# Self-reversal of a spectral line by a cooler outer shell

## Statement

A ray crosses a hot core and then a cooler shell on its way to the observer. Core and shell have the same line profile, optical depths $\tau_c>0$ and $\tau_s>0$ at line centre, and source functions $S_c>S_s>0$. No radiation enters the core from behind. The emergent line has a central dip if and only if

$$\left(1+\frac{\tau_c}{\tau_s}\right)e^{-\tau_c}<1-\frac{S_s}{S_c}. \tag{1}$$

If (1) holds, the line has two peaks, one on each side of the centre. They lie where the profile, normalised to 1 at the centre, has the value

$$\varphi_*=\frac{1}{\tau_c}\ln\frac{1+\tau_c/\tau_s}{1-S_s/S_c}, \tag{2}$$

and both have the intensity

$$I_*=S_s+(S_c-S_s)\,\frac{\tau_c}{\tau_c+\tau_s}\,e^{-\tau_s\varphi_*}. \tag{3}$$

If (1) fails, equality included, the line has a single peak at its centre.

## Premises and conventions

1. **Geometry.** The ray is straight and the plasma is stationary during the passage of the light. The ray starts at the rear face of the core, where the incident intensity is zero, and leaves through the shell. The shell depth $\tau_s$ counts the part between core and observer. A shell that also covers the rear of the core is treated separately below.
2. **Opacity.** The line is the sole source of emission and absorption. Its absorption coefficient, net of stimulated emission, is positive and has the form $\kappa(x,s)=\kappa_0(s)\,\varphi(x)$, where $s$ is the path length and $x$ the detuning from line centre.
3. **Profile.** The function $\varphi$ is the same in core and shell, without a relative Doppler shift. It is continuous, equals 1 at $x=0$, and falls strictly towards 0 on each side. The optical depths at detuning $x$ are therefore $\tau_c\varphi(x)$ and $\tau_s\varphi(x)$.
4. **Source functions.** The source function is the ratio of emission coefficient to absorption coefficient. It has the constant value $S_c$ throughout the core and $S_s$ throughout the shell, and it does not vary across the line.
5. **Central dip.** The line has a central dip if the emergent intensity has a strict local minimum at $x=0$.

The abbreviation $r=S_s/S_c$ is used below, with $0<r<1$.

## Proof

### Step 1: one uniform layer

Along the ray the intensity obeys $dI/ds=j-\kappa I$, where $j$ is the emission coefficient. Let the optical depth $t$ increase in the direction of propagation, $dt=\kappa\,ds$. With $S=j/\kappa$ the equation becomes

$$\frac{dI}{dt}=S-I .$$

Multiplication by $e^{t}$ gives $d(Ie^{t})/dt=Se^{t}$. Integration from 0 to the full depth $\tau$ of a layer with constant $S$ yields

$$I_{\rm out}=I_{\rm in}e^{-\tau}+S\left(1-e^{-\tau}\right). \tag{4}$$

The first term is the transmitted light, the second the layer's own emission.

### Step 2: core followed by shell

For the core, $I_{\rm in}=0$ and the depth is $\tau_c\varphi$. Its output is $S_c(1-e^{-\tau_c\varphi})$. This is the input of the shell, whose depth is $\tau_s\varphi$. A second use of (4) gives

$$I(\varphi)=S_c\left(1-e^{-\tau_c\varphi}\right)e^{-\tau_s\varphi}+S_s\left(1-e^{-\tau_s\varphi}\right).$$

Collecting the exponentials gives

$$I(\varphi)=S_s+(S_c-S_s)e^{-\tau_s\varphi}-S_ce^{-(\tau_c+\tau_s)\varphi}. \tag{5}$$

Detuning enters through $\varphi$ alone, by premises 3 and 4. The shape of the line thus follows from the behaviour of one function on the interval $0<\varphi\le1$, where $\varphi=1$ is the line centre and $\varphi\to0$ the far wing.

### Step 3: the sign of the slope

Differentiation of (5) gives

$$\frac{dI}{d\varphi}=-\tau_s(S_c-S_s)e^{-\tau_s\varphi}+(\tau_c+\tau_s)S_ce^{-(\tau_c+\tau_s)\varphi}.$$

The positive factor $\tau_sS_ce^{-\tau_s\varphi}$ can be taken out:

$$\frac{dI}{d\varphi}=\tau_sS_c\,e^{-\tau_s\varphi}\,g(\varphi),\qquad g(\varphi)=\left(1+\frac{\tau_c}{\tau_s}\right)e^{-\tau_c\varphi}-(1-r). \tag{6}$$

The slope has the sign of $g$. Two properties of $g$ decide the matter:

- $g$ decreases strictly with $\varphi$, because $\tau_c>0$.
- $g(0)=\tau_c/\tau_s+r>0$.

Criterion (1) is the inequality $g(1)<0$.

### Step 4: both directions of the equivalence

**Suppose $g(1)<0$.** By continuity $g$ is negative on an interval that ends at $\varphi=1$, so $I$ decreases with $\varphi$ there. A small detuning to either side lowers $\varphi$ slightly below 1 and raises the intensity. The centre is a strict local minimum, which is a central dip.

**Suppose $g(1)\ge0$.** Since $g$ decreases strictly, $g(\varphi)>0$ for every $\varphi<1$. Hence $I$ increases strictly up to $\varphi=1$. Every detuning lowers the intensity, and the centre is the single peak. This includes the case of equality in (1).

The two cases exhaust all possibilities, so (1) is necessary and sufficient.

### Step 5: position and height of the peaks

If $g(1)<0$, then $g$ passes from positive to negative values once between 0 and 1. The zero $\varphi_*$ satisfies

$$e^{-\tau_c\varphi_*}=\frac{(1-r)\,\tau_s}{\tau_c+\tau_s}, \tag{7}$$

and its logarithm is (2). The intensity rises with $\varphi$ below $\varphi_*$ and falls above it. As $\varphi(x)$ is continuous and strictly monotonic on each side of the centre, it takes the value $\varphi_*$ once on each side. This gives two peaks.

For their height, write (5) as

$$I(\varphi)=S_s+e^{-\tau_s\varphi}\left[(S_c-S_s)-S_ce^{-\tau_c\varphi}\right].$$

By (7), $S_ce^{-\tau_c\varphi_*}=(S_c-S_s)\tau_s/(\tau_c+\tau_s)$. The bracket is therefore $(S_c-S_s)\tau_c/(\tau_c+\tau_s)$, and (3) follows. $\blacksquare$

## Consequences

### Balance of gain and loss

Multiplication of (1) by $\tau_sS_c$ and rearrangement give the equivalent form

$$\tau_cS_ce^{-\tau_c}<\tau_s\left[S_c\left(1-e^{-\tau_c}\right)-S_s\right]. \tag{8}$$

The left side is the rate at which the core's output grows with $\varphi$ at line centre. The right side is the shell depth times the excess of the core's central intensity over the shell's source function. Multiplied by $e^{-\tau_s}$, the two sides are the gain and the loss of emergent intensity per unit increase of $\varphi$. A dip forms when the loss exceeds the gain.

### Least core depth

The left side of (8) is positive, so a dip requires $S_c(1-e^{-\tau_c})>S_s$, or

$$\tau_c>\ln\frac{1}{1-r}. \tag{9}$$

A core below this depth shows no dip behind a shell of any depth.

Equation (5) at $\varphi=1$ also gives

$$I(1)-S_s=e^{-\tau_s}\left[S_c\left(1-e^{-\tau_c}\right)-S_s\right].$$

Whenever there is a dip, the bracket is positive. The floor of the dip then lies above $S_s$, and it approaches $S_s$ as $\tau_s\to\infty$.

### Threshold shell depth

Let (9) hold. Criterion (1) is equivalent to $1+\tau_c/\tau_s<(1-r)e^{\tau_c}$, and the right side exceeds 1. Solving for $\tau_s$ gives

$$\tau_s>\tau_{s,\min}=\frac{\tau_c}{(1-r)e^{\tau_c}-1}. \tag{10}$$

### Threshold core depth

For a fixed shell, define $G(\tau_c)=(1+\tau_c/\tau_s)e^{-\tau_c}$. Its derivative is

$$G'(\tau_c)=\frac{1-\tau_s-\tau_c}{\tau_s}\,e^{-\tau_c}.$$

For $\tau_s\ge1$, $G$ falls from 1 to 0 as $\tau_c$ runs from 0 to infinity. For $\tau_s<1$, it first rises from 1 until $\tau_c=1-\tau_s$ and then falls to 0. In both cases it crosses the level $1-r<1$ once, downwards. There is thus one threshold $\tau_{c,\min}$, the positive root of

$$\left(1+\frac{\tau_c}{\tau_s}\right)e^{-\tau_c}=1-r, \tag{11}$$

and the dip is present for every larger core depth.

### A shell that surrounds the core

Let the ray also cross a rear part of the shell, with the same centre depth $\tau_s$ and source function $S_s$ as the front part. The rear part emits $S_s(1-e^{-\tau_s\varphi})$, and this light is attenuated by core and front shell. The intensity becomes

$$I_{\rm cl}(\varphi)=I(\varphi)+S_s\left(1-e^{-\tau_s\varphi}\right)e^{-(\tau_c+\tau_s)\varphi}.$$

With $D=S_c-S_s$ its derivative is

$$\frac{dI_{\rm cl}}{d\varphi}=e^{-\tau_s\varphi}\left[-\tau_sD+(\tau_c+\tau_s)De^{-\tau_c\varphi}+(\tau_c+2\tau_s)S_se^{-(\tau_c+\tau_s)\varphi}\right].$$

The bracket decreases strictly with $\varphi$, so the argument of Step 4 applies unchanged. A dip exists if and only if the bracket is negative at $\varphi=1$. Division by $\tau_sD$ gives

$$\left(1+\frac{\tau_c}{\tau_s}\right)e^{-\tau_c}+\left(2+\frac{\tau_c}{\tau_s}\right)\frac{r}{1-r}\,e^{-(\tau_c+\tau_s)}<1. \tag{12}$$

## Source functions from temperatures

The criterion needs the ratio $r$. It follows from two temperatures if the upper and lower levels of the line have a Boltzmann population ratio in each layer.

Let $n_u,n_l$ be the level populations, $g_u,g_l$ the statistical weights, and $A$, $B_{ul}$, $B_{lu}$ the Einstein coefficients, with the $B$ coefficients defined for specific intensity per unit frequency. Emission and absorption share the same profile and the same prefactor, which cancel in the source function:

$$S=\frac{n_uA}{n_lB_{lu}-n_uB_{ul}}.$$

The Einstein relations are $A=(2h\nu^3/c^2)B_{ul}$ and $g_lB_{lu}=g_uB_{ul}$. With $n_u/n_l=(g_u/g_l)e^{-E/kT}$ and $E=h\nu$ they give the Planck function,

$$S=\frac{2h\nu^3}{c^2}\,\frac{1}{e^{E/kT}-1}.$$

By premise 4 it is evaluated at the line centre. For core temperature $T_c$ and shell temperature $T_s$ the prefactor cancels in the ratio:

$$r=\frac{e^{E/kT_c}-1}{e^{E/kT_s}-1}. \tag{13}$$

For $T_s<T_c$ this gives $0<r<1$, as the criterion requires.

## Numerical illustration: a Sn¹³⁺ line from a tin source plasma

A core with $kT_c=$ 40 eV is seen through a corona with $kT_s=$ 25 eV. The model line of Sn¹³⁺ has an assumed photon energy of 92 eV. The assumed centre depths are $\tau_c=$ 3 and $\tau_s=$ 2. Boltzmann population ratios at the two temperatures are assumed, as is a common Gaussian profile $\varphi=e^{-x^2}$, with $x$ in units of the half-width at $1/e$ of the maximum. The results are those of this model.

**Source functions.** Equation (13) gives $r=$ 0.232, so the right side of (1) is 0.768.

**Criterion.** The left side of (1) is 0.124. It is smaller than the right side, and the line is self-reversed.

**Thresholds.** By (9), the core depth must exceed 0.264 for a dip behind any shell. For the assumed core, (10) gives a threshold shell depth of 0.208. For the assumed shell, the root of (11) is a core depth of 0.479. Both assumed depths lie above their thresholds.

**Peaks.** Equation (2) gives $\varphi_*=$ 0.394. For the Gaussian profile the peaks lie at $x=\pm x_*$ with $x_*=\sqrt{-\ln\varphi_*}=$ 0.966. Equation (3) gives a peak intensity of 0.442 $S_c$, and (5) gives 0.329 $S_c$ at the centre. The centre thus has 0.745 times the peak intensity.

The table compares the bare core with the core seen through the corona.

| Detuning $x$ | Profile $\varphi$ | Bare core, $I/S_c$ | Core and corona, $I/S_c$ |
|---|---|---|---|
| 0 | 1 | 0.950 | 0.329 |
| 1/2 | 0.779 | 0.903 | 0.374 |
| $x_*$ | 0.394 | 0.693 | 0.442 |
| 3/2 | 0.105 | 0.271 | 0.264 |
| 2 | 0.0183 | 0.0535 | 0.0599 |

The bare core is brightest at the centre. The corona moves the maximum to $\pm x_*$.

The shell depth $\tau_s$ varies from curve to curve in the plot of $I/S_c$ against detuning, while $\tau_c=$ 3, $kT_c=$ 40 eV and $kT_s=$ 25 eV are held fixed. The bare core and the shell below the threshold depth of 0.208 give a single central peak. The two shells above the threshold give a central dip, and the deeper one has the lower centre and the more widely separated peaks.

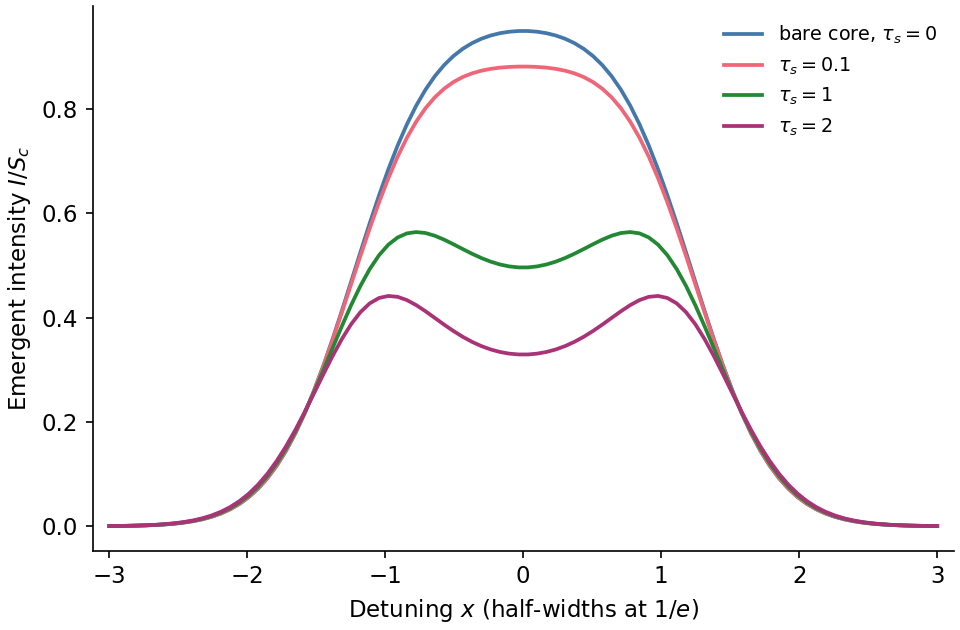

**Surrounding corona.** If the corona also covers the rear of the core with the same depth, the left side of (12) is 0.132. This is below 1, so the dip persists in the closed geometry.